Student: My grating arm pivots in the plane of the rear mirror, a distance h from the beam axis. The cavity length is L = h tan θ, but the wavelength is λ = 2d sin θ. L/λ changes as I turn the arm, so the laser must hop.

Lecturer: You left out the grating's phase. Here θ lies between the axis and the grating normal, 0 < θ < 90°, d is the groove spacing and k = 2π/λ. Put the rear mirror at z = 0, moved back so that vacuum distance equals optical path. Treat the InP gain chip as dispersionless, with a non-reflecting front facet, and take reflection and groove-scattering phases as constant.

Neighbouring grooves differ in round-trip phase by 2kd sin θ = 2π, so they all return in phase and any one can serve as reference. Take the pivot groove. The beam lands h/(d cos θ) grooves away from it, so, up to a constant,

Φ = 2kh tan θ − 2πh/(d cos θ) = 0,

because k = π/(d sin θ). A mode that starts on the grating peak stays there.

Student: And if my pivot is misplaced?

Lecturer: Let it sit at z = p, with the grating plane displaced from it by q along the normal that points away from the mirror. The groove reference, at the foot of that normal, has z = p + q cos θ. Hence

Φ/2π = (p + q cos θ)/(d sin θ) + constant.

Student: h has vanished!

Lecturer: So phase changes at the peak can't tell you h. They can tell you p and q. Here are readings made up for this exercise, with 1200 lines per mm. Starting from 1550 nm each time, the phase at the peak changes by

m₁ = 4.35 cycles on tuning to 1500 nm,
m₂ = −2.16 cycles on tuning to 1600 nm.

Each has an independent standard error σ = 0.05 cycle; wavelengths and d are taken as error-free.

Student: Two readings, two unknowns. The angles are θ₀ = 68.4°, θ₁ = 64.2° and θ₂ = 73.7°.

Lecturer: Define aᵢ = 1/sin θᵢ − 1/sin θ₀ and bᵢ = cot θᵢ − cot θ₀. Then d mᵢ = aᵢp + bᵢq. With D = a₁b₂ − a₂b₁,

p = d(b₂m₁ − b₁m₂)/D = 300 µm,
q = d(a₁m₂ − a₂m₁)/D = −79.8 µm.

Student: Why trust those digits? D could be tiny.

Lecturer: It is D = −7.18 × 10⁻⁴, and it divides the errors too. Both formulas are linear in the readings, so independent errors add in squares:

σₚ = dσ√(b₁² + b₂²)/|D| = 7.9 µm,
σ_q = dσ√(a₁² + a₂²)/|D| = 2.9 µm.

Student: Then I may vary p and q independently within those errors?

Lecturer: No, they share the same two readings. Averaging the product of their errors gives the correlation coefficient

ρ = −(a₁b₁ + a₂b₂)/√[(a₁² + a₂²)(b₁² + b₂²)] = −0.994.

An overestimate of p therefore tends to come with an underestimate of q.

Two strips cross at so small an angle that they share only a long, narrow region, in which q falls as p rises. Each strip holds the offsets that reproduce one reading to within σ = 0.05 cycle, for 1200 lines per mm and tuning from 1550 nm to 1500 nm (m₁) or 1600 nm (m₂). The point marks the solution for the readings themselves.

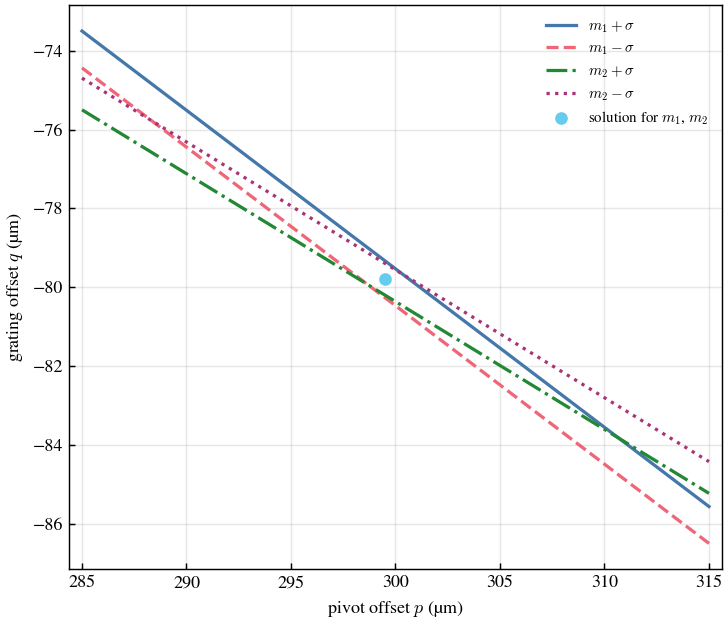

Student: So which way do I turn the screws?

Lecturer: p is positive: move the pivot, arm and all, towards the mirror by 300 µm. q is negative: move the grating on its arm by 79.8 µm along the normal, away from the mirror. Within the errors, both offsets are then zero and the phase at the peak stays constant.